# Appendix. Curvature of the tunnelling exponent in field emission at finite temperature

## A.1 Model

The emitter is a free-electron metal with Fermi–Dirac occupation $f(E)=1/(1+e^{E/kT})$ and work function $\phi$. Energies are measured from the Fermi level, and the bottom of the band is taken to $-\infty$. The surface is planar, the field $F$ outside it is uniform, and neither $\phi$ nor $F$ depends on temperature. An electron has mass $m$, charge $-e$, total energy $E$ and energy $W\le E$ in the motion normal to the surface. Its transmission probability $D$ depends on $W$.

The incident flux is the normal velocity integrated over $2\,d^3k/(2\pi)^3$, which gives $m f(E)\,dE\,dW/(2\pi^2\hbar^3)$. With $z=em/(2\pi^2\hbar^3)$, the emitted current density per unit total energy is

$$j(E)=z\,f(E)\int_{-\infty}^{E}D(W)\,dW. \tag{A1}$$

Integrating over $E$ and exchanging the order of integration gives the current density,

$$J(T)=z\,kT\int_{-\infty}^{\infty}D(W)\,\ln\!\left(1+e^{-W/kT}\right)dW. \tag{A2}$$

At $T=0$ the product of $kT$ and the logarithm becomes $-W$ for $W<0$ and zero for $W>0$.

At distance $x$ from the surface the potential energy, including the image term, is

$$V(x)=\phi-eFx-\frac{\Delta^2}{4eFx},\qquad \Delta^2=\frac{e^3F}{4\pi\varepsilon_0}.$$

Its maximum, $\phi-\Delta$, is taken to lie above the Fermi level. We set $D=1$ above the maximum and adopt the WKB form $D=e^{-G}$ below it, with

$$G(W)=\frac{2\sqrt{2m}}{\hbar}\int_{x_-}^{x_+}\sqrt{V(x)-W}\,dx, \tag{A3}$$

where $x_\pm$ are the turning points. These premises are kept throughout.

## A.2 Where linearity enters

Define the decay energy by $1/d=-G'(0)$, and put $u=W/d$ and $G_F=G(0)$. The Taylor expansion about the Fermi level is

$$G=G_F-u+\lambda u^2+\dots,\qquad \lambda=\tfrac12 d^2G''(0). \tag{A4}$$

The assumption under examination is that this series may be ended after its linear term, at all $W$. It enters in the inner integral of (A1), which then equals $d\,e^{-G_F}e^{E/d}$, so that

$$j_{\rm lin}(E)=z\,d\,e^{-G_F}\,\frac{e^{E/d}}{1+e^{E/kT}}. \tag{A5}$$

Put $\epsilon=E/d$ and $p=kT/d$. The substitution $t=e^{\epsilon/p}$ reduces the following integral to Euler's beta integral:

$$M(s)=\int_{-\infty}^{\infty}\frac{e^{s\epsilon}\,d\epsilon}{1+e^{\epsilon/p}}=\frac{\pi p}{\sin \pi ps},\qquad 0<ps<1. \tag{A6}$$

Setting $s=1$ and $\theta=\pi p$ gives, for $p<1$,

$$J_{\rm lin}(T)=J_0\,\Theta,\qquad J_0=z\,d^2e^{-G_F},\qquad \Theta=\frac{\theta}{\sin\theta}. \tag{A7}$$

The divergence of $\Theta$ at $p=1$ is a product of the assumption. The linear exponent lets $D$ grow without bound at high energy, whereas (A2) with $D\le1$ converges at its upper limit for any temperature.

## A.3 The curvature parameter

Write $H=\phi-W$ and $S=\sqrt{H^2-\Delta^2}$. The turning points are $x_\pm=(H\pm S)/(2eF)$. Let $\mu=1-x_-/x_+=2S/(H+S)$, and let $\mathbf K$ and $\mathbf E$ be the complete elliptic integrals of parameter $\mu$, that is, the integrals of $(1-\mu\sin^2\chi)^{-1/2}$ and $(1-\mu\sin^2\chi)^{1/2}$ over $0\le\chi\le\pi/2$. The substitution $x=x_+(1-\mu\sin^2\chi)$ in (A3) and in its derivative gives

$$G=\frac{4\sqrt{m(H+S)}}{3\hbar eF}\,\bigl[H\,\mathbf E-(H-S)\,\mathbf K\bigr],\qquad -G'=\frac{2\sqrt{m(H+S)}}{\hbar eF}\,\mathbf E. \tag{A8}$$

Since $\partial/\partial W=-\partial/\partial H$, the curvature parameter is $\lambda=(d/2)\,\partial_H\ln(-G')$ at $H=\phi$. The derivatives needed are

$$\partial_H\ln(H+S)=\frac1S,\qquad \partial_H\mu=\frac{2(1-\mu)}{S},\qquad \frac{d\mathbf E}{d\mu}=\frac{\mathbf E-\mathbf K}{2\mu}.$$

They combine to

$$\lambda=\frac{d}{4S}\left[1-\frac{2(1-\mu)(\mathbf K-\mathbf E)}{\mu\,\mathbf E}\right]_{H=\phi}. \tag{A9}$$

By (A8), $G$ is $\phi/d$ times a function of $W/\phi$ and $\Delta/\phi$. At fixed $\Delta/\phi$ the coefficient of $u^n$ in (A4) is therefore of order $(d/\phi)^{n-1}$. The cubic term is of the same order as $\lambda^2$, and the quadratic term supplies the whole first correction in $d/\phi$.

## A.4 First correction

To first order, $D=e^{-G_F}e^{u}(1-\lambda u^2)$. The integral of $u^2e^u$ from $-\infty$ to $\epsilon$ is $(\epsilon^2-2\epsilon+2)e^\epsilon$, so (A1) becomes

$$j(E)=j_{\rm lin}(E)\left[1-\lambda\,(\epsilon^2-2\epsilon+2)\right], \tag{A10}$$

at energies below the barrier maximum where the term in $\lambda$ is small compared with unity. For $\lambda>0$ this term lowers the distribution at each such energy.

Let angle brackets denote averages over the normalised distribution (A5). The cumulants of $\epsilon$ are the derivatives of $\ln M(s)$ at $s=1$. With $c=\theta\cot\theta$ the first three are

$$\kappa_1=-c,\qquad \kappa_2=\Theta^2,\qquad \kappa_3=-2c\,\Theta^2.$$

Hence $\langle\epsilon^2-2\epsilon+2\rangle=\Theta^2+c^2+2c+2$, which tends to 6 as $T\to0$. Integration of (A10) gives

$$J(0)=J_0(1-6\lambda),\qquad J(T)=J_0\,\Theta\,[1-\lambda(6+g)], \tag{A11}$$

where $g=\Theta^2+c^2+2c-4$. To first order in $\lambda$ the thermal enhancement is

$$\boxed{\;\frac{J(T)}{J(0)}=\frac{\pi p}{\sin\pi p}\,\bigl[1-\lambda\,g\bigr].\;} \tag{A12}$$

For small $p$, $g=-\theta^2+O(\theta^4)$, so positive curvature increases the enhancement. This sign also follows directly from (A2). The thermal part of its weight is $kT\ln(1+e^{-|W|/kT})$, a peak at the Fermi level with area $\pi^2(kT)^2/6$. To order $T^2$, therefore, $J(T)-J(0)=J_0\theta^2/6$ whatever the value of $\lambda$. Dividing by $J_0(1-6\lambda)$ adds $\lambda\theta^2$ to the ratio.

The function $g$ passes through zero at $p$ = 0.642 and grows as $2/(1-p)^2$ for $p\to1$. Equations (A11) and (A12) require $p<1$ and $\lambda(6+|g|)\ll1$. Near $p=1$ the second condition reads $(1-p)^2\gg2\lambda$, which is stricter than the first. Since the integration extends (A10) to all energies, both equations also rest on the premise that emission near and above the barrier maximum can be neglected.

The mean emitted energy $\bar E$ is $d\kappa_1$ for the linear exponent. Normalising (A10) shifts it by $-\lambda d$ times the covariance of $\epsilon$ and $\epsilon^2-2\epsilon$. This covariance is $\kappa_3+2\kappa_1\kappa_2-2\kappa_2$, which gives

$$\bar E=-c\,d+2\lambda d\,\Theta^2(1+2c). \tag{A13}$$

## A.5 Size for a nanotube treated as a metal

Represent the emitting end of a carbon nanotube by the planar metal of Section A.1 at $T$ = 500 K, with an assumed work function of 4.8 eV and an assumed local field of 5 V/nm. The numbers below belong to this model.

The barrier maximum lies 2.12 eV above the Fermi level. Equations (A8) and (A9) give $G_F$ = 8.98, $d$ = 0.212 eV and $\lambda$ = 0.00954. With $kT$ = 43.1 meV, one has $p$ = 0.203 and $g$ = −0.392. The expansion parameter $\lambda(6+|g|)$ is 0.0610.

The table compares the linear result (A7) and the first-order results (A11) and (A12) with a numerical integration of (A2) using the full exponent (A8). The current above the barrier maximum is bounded by $z(kT)^2e^{-(\phi-\Delta)/kT}$, a fraction 1.5 × 10⁻¹⁹ of $J(T)$, and is omitted from that integration. Changes are relative to the linear result.

| Quantity | Linear | First order | Full exponent | Change, first order (%) | Change, full (%) |
|---|---|---|---|---|---|
| $J(0)$ (A/cm²) | 9.17 × 10⁴ | 8.64 × 10⁴ | 8.70 × 10⁴ | −5.72 | −5.14 |
| $J(T)$ (A/cm²) | 9.82 × 10⁴ | 9.30 × 10⁴ | 9.35 × 10⁴ | −5.35 | −4.81 |
| $J(T)/J(0)$ | 1.0714 | 1.0754 | 1.0752 | 0.374 | 0.354 |

In each row the full change differs from the first-order change by less than a fifth of the latter. By (A13), the mean emitted energy rises by 12.6 meV from its linear value of −182 meV.

The term $6\lambda$ is common to both currents in (A11) and cancels in their ratio, leaving a relative correction less than a tenth of that to $J(0)$. To first order, curvature of the exponent lowers the current at 500 K by 5.3 % and raises the enhancement factor by 0.37 %, so that the thermal excess $J(T)/J(0)-1$ moves from 7.14 % to 7.54 %.

The temperature is varied in the figure, which shows the first-order changes (A11) and (A12) relative to the linear result at fixed $\phi$ = 4.8 eV and $F$ = 5 V/nm. Curvature lowers $J(T)$ throughout the range shown, but most of this change is the constant $-6\lambda$, which cancels in $J(T)/J(0)$. The remaining correction $-\lambda g$ rises as $T^2$ at first, passes through a maximum and changes sign at 1580 K, where $p$ = 0.642.

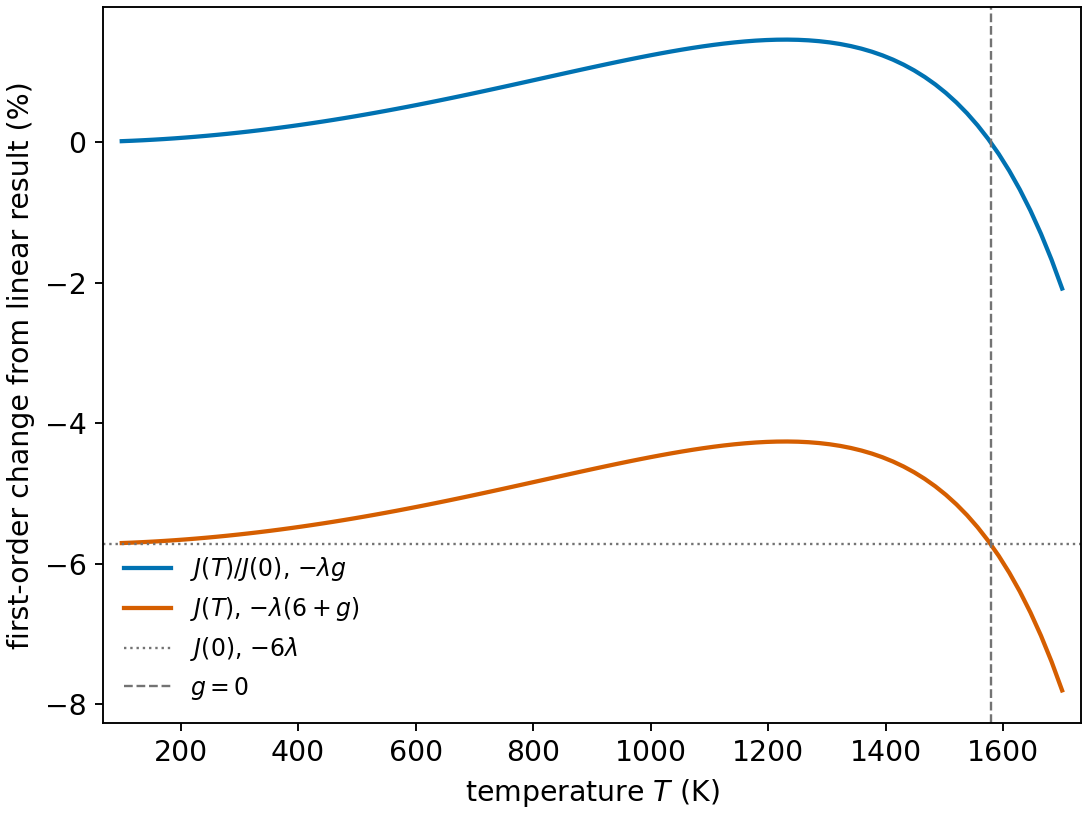

